Substrate stress under a periodic array of SiGe lines: worked problem

PROBLEM

Long, parallel Si₀.₇Ge₀.₃ lines lie coherently on a thick (001) Si substrate. Find the normal stress that the lines produce in the substrate surface, across the lines.

Data
• line thickness h = 10 nm
• period p = 400 nm
• half-width a = 120 nm, so each line is 2a = 240 nm wide and each gap is p − 2a = 160 nm wide
• assumed mismatch strain ε = −f with f = 1.2 %, equal in both in-plane directions
• stiffness of the model film: C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa. These are compiled values for Si (Oses 2018); assigning them to the SiGe film is an assumption of the model.

Questions
(a) What are the film stress s and the edge force per unit length of line?
(b) What is the surface stress σ(x) for the whole array?
(c) What is σ under the line centre, midway between lines, and at some points between?
(d) How does the midway stress compare with that beside a single line?
(e) Which half-width gives a midway compression of 200 MPa at the same period and thickness?
(f) By how much would the substrate strain change the film stress at the line centre?

CONVENTIONS AND PREMISES

The x axis runs across the lines, y along them, and z into the substrate. The origin is at the surface, under the centre of one line. Tensile stress is positive, and σ(x) means σ_xx in the substrate at z = 0.

The substrate is an isotropic, linearly elastic half-space in plane strain. The film is a thin membrane with uniform stress s up to its edges. It transmits tangential forces to the substrate and no normal forces. The film stress is held fixed while the substrate deforms; part (f) computes the first correction to this premise.

SOLUTION

(a) Film stress and edge force

The top of the film is free, so its normal stress along z vanishes:

0 = 2C₁₂ε + C₁₁ε_zz, hence ε_zz = −2(C₁₂/C₁₁)ε.

The in-plane stress is then

s = (C₁₁ + C₁₂)ε + C₁₂ε_zz = Mε, with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

With the data,

M = 180 GPa
s = −(180 GPa)(1.2 %) = −2.16 GPa.

The negative sign means compression. The film carries a force per unit length of line

T = sh = (−2.16 GPa)(10 nm) = −21.6 N/m.

To find how this force enters the substrate, let N(x) be the membrane force: T inside a line and zero outside. A film element of length dx feels the net membrane force dN. The substrate must balance it with −dN, so by Newton's third law the film exerts +dN on the substrate. The traction on the substrate is therefore dN/dx. It vanishes inside the line and leaves two concentrated forces, counted positive along +x:

at x = −a: +T
at x = +a: −T.

Since T is negative here, both forces point outward, from the line into the gaps.

(b) Surface stress of the array

Step 1: one tangential force. Let a force Q per unit length act along +x at the origin of the half-space. Use polar coordinates r and θ, with θ measured from +x into the substrate, so that 0 ≤ θ ≤ π. Take the purely radial stress field

σ_rr = −(2Q/π) cos θ / r, σ_θθ = σ_rθ = 0.

This field meets all conditions of the plane problem:

• Equilibrium: ∂σ_rr/∂r + σ_rr/r = 0 holds, because σ_rr varies as 1/r.
• Compatibility: the sum of the normal stresses in the xz plane is proportional to cos θ / r = x/(x² + z²), which is a harmonic function.
• Free surface: no traction acts at θ = 0 or θ = π, away from the origin.
• Force balance: the stress on a semicircle of radius r gives the x force ∫₀^π σ_rr cos θ r dθ = −Q, which balances the applied force. The z force is proportional to ∫₀^π cos θ sin θ dθ = 0.

At the surface, on both sides of the force,

σ(x) = −2Q/(πx).

The material ahead of the force is compressed, and the material behind it is stretched. The elastic constants of the half-space have dropped out.

Step 2: one line. Add the two edge forces, Q = −T at x = a and Q = +T at x = −a:

σ₁(x) = (2T/π)[1/(x − a) − 1/(x + a)] = 4Ta / [π(x² − a²)].

Step 3: all lines. Put copies at x = np for every integer n:

σ(x) = (2T/π) Σₙ [1/(x − a − np) − 1/(x + a − np)].

Each bracket falls off as 1/n², so the series converges absolutely and may be summed symmetrically about n = 0. The partial-fraction expansion of the cotangent, for non-integer u, is

Σₙ 1/(u − n) = π cot(πu), with symmetric partial sums.

Using u = (x − a)/p and u = (x + a)/p, and cot(−v) = −cot v, gives

σ(x) = −(2sh/p)[cot(π(a − x)/p) + cot(π(a + x)/p)].

Step 4: a form that shows the sign. The identity cot A + cot B = sin(A + B)/(sin A sin B) turns this into

σ(x) = −(4sh/p) sin(2πa/p) / [cos(2πx/p) − cos(2πa/p)].

For 0 < a < p/2 the sine is positive. The denominator is positive under a line and negative in a gap. The substrate stress therefore has the opposite sign to s under the lines and the same sign as s in the gaps. Its magnitude is smallest at the line centre and, within the gap, at the midpoint, because the denominator has its largest magnitude there in each region. At the edges σ diverges, as it must for a concentrated force.

The two special points follow by inserting x = 0 and x = p/2:

line centre: σ(0) = −(4sh/p) cot(πa/p)
midway: σ(p/2) = (4sh/p) tan(πa/p).

For the second, both cotangents equal −tan(πa/p), since a shift of the argument by ±π/2 turns cot into −tan.

(c) Numerical values

The common prefactor is

4sh/p = 4(−21.6 N/m)/(400 nm) = −216 MPa,

and a/p = 0.300. Hence

σ(0) = −(−216 MPa) cot(0.300 π) = 157 MPa
σ(p/2) = (−216 MPa) tan(0.300 π) = −298 MPa.

The substrate is in tension under the line centre and in compression midway between lines. The cotangent formula gives the points between:

x (nm) | region | σ (MPa)
0 | line centre | 157
40 | under the line | 184
80 | under the line | 333
160 | gap | −411
180 | gap | −320
200 | midway | −298

The stress changes sign across the edge at x = 120 nm through the divergence, without passing through zero.

(d) Comparison with a single line

At the distance p/2 from its centre, one line alone would give

σ₁(p/2) = 4Ta / [π(p²/4 − a²)] = −129 MPa.

The array gives 2.31 times this value. In general the ratio is

σ(p/2)/σ₁(p/2) = π(1/4 − α²) tan(πα)/α, with α = a/p.

It tends to 2 as the gap closes (α → 1/2), where the two edges that border the gap dominate. It tends to π²/4 for narrow lines (α → 0), where the more distant lines also contribute.

(e) Half-width for a chosen midway compression

Set the magnitude of σ(p/2) equal to σ_L = 200 MPa and solve for the half-width:

a_L = (p/π) arctan[σ_L p/(4|s|h)].

The argument is a stress divided by a stress, so it has no unit:

σ_L p/(4|s|h) = (200 MPa)/(216 MPa) = 0.925
a_L = (400 nm/π) arctan(0.925) = 95.0 nm.

The lines must be narrowed from 240 nm to 190 nm. This sets the compression at the midpoint, which is the least compressed point of the gap; all other points of the gap carry a larger compression.

At every half-width shown, the array compresses the midpoint more than twice as strongly as a single line does at the same distance p/2 from its centre. The two stresses are plotted against a for p = 400 nm, h = 10 nm and s = −2.16 GPa. The array curve reaches −200 MPa at a_L = 95.0 nm, where the single line is still well short of that compression.

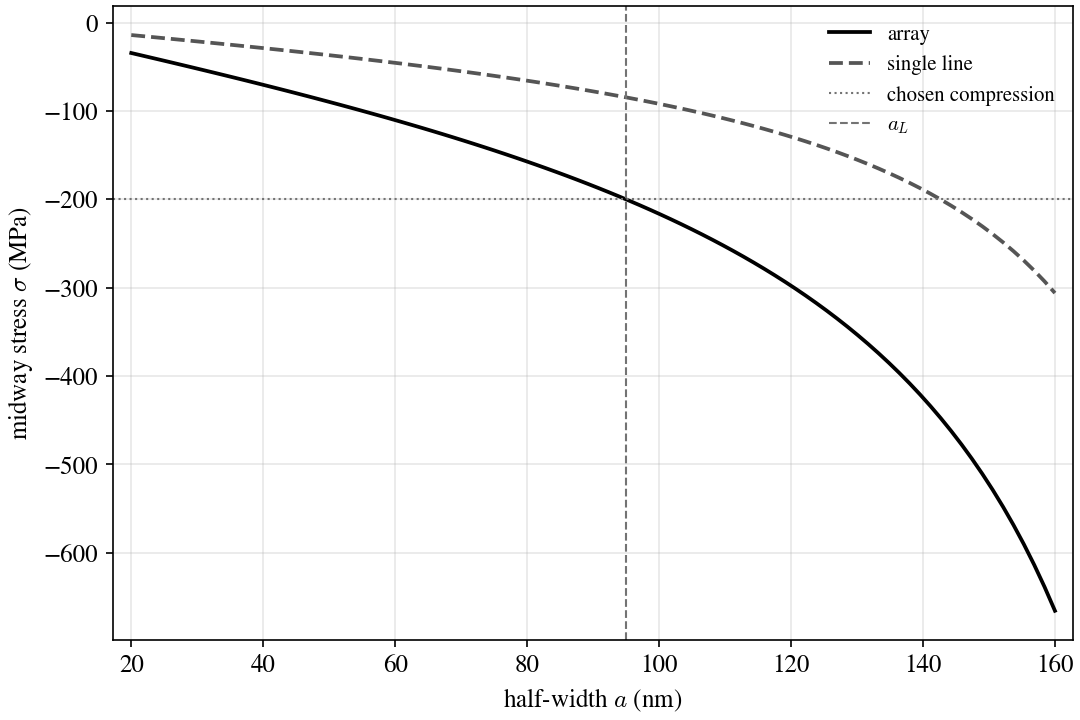

(f) First correction to the film stress

For this estimate, let the film and the half-space share one isotropic plane-strain modulus E′. The substrate surface has no normal stress along z, so its strain at the line centre is σ(0)/E′. A coherent film follows this additional strain, and its stress changes by

Δs = E′ · σ(0)/E′ = σ(0) = 157 MPa.

Relative to the film stress,

|Δs/s| = (4h/p) cot(πa/p) = 7.27 %.

The change is tensile, so it reduces the compression of the film. At the line centre it is less than one tenth of s.

CHECK: THE MEAN STRESS IS ZERO

Away from the edges, an antiderivative of σ(x) is

(2sh/π) ln |sin(π(a − x)/p) / sin(π(a + x)/p)|.

This function has period p. Near each edge it takes values on the two sides whose difference vanishes as the edge is approached symmetrically. The principal-value integral of σ over one period is therefore zero: tension under the lines and compression in the gaps balance. A missing sign in either cotangent would make σ an odd function of x, contrary to the mirror symmetry of the array about each line centre.

RESULT

Under the stated premises, the surface stress is −(2sh/p)[cot(π(a − x)/p) + cot(π(a + x)/p)]. For the model lines it is 157 MPa under the line centre and −298 MPa midway between lines. These values rest on the assumed mismatch strain and the assigned film stiffness.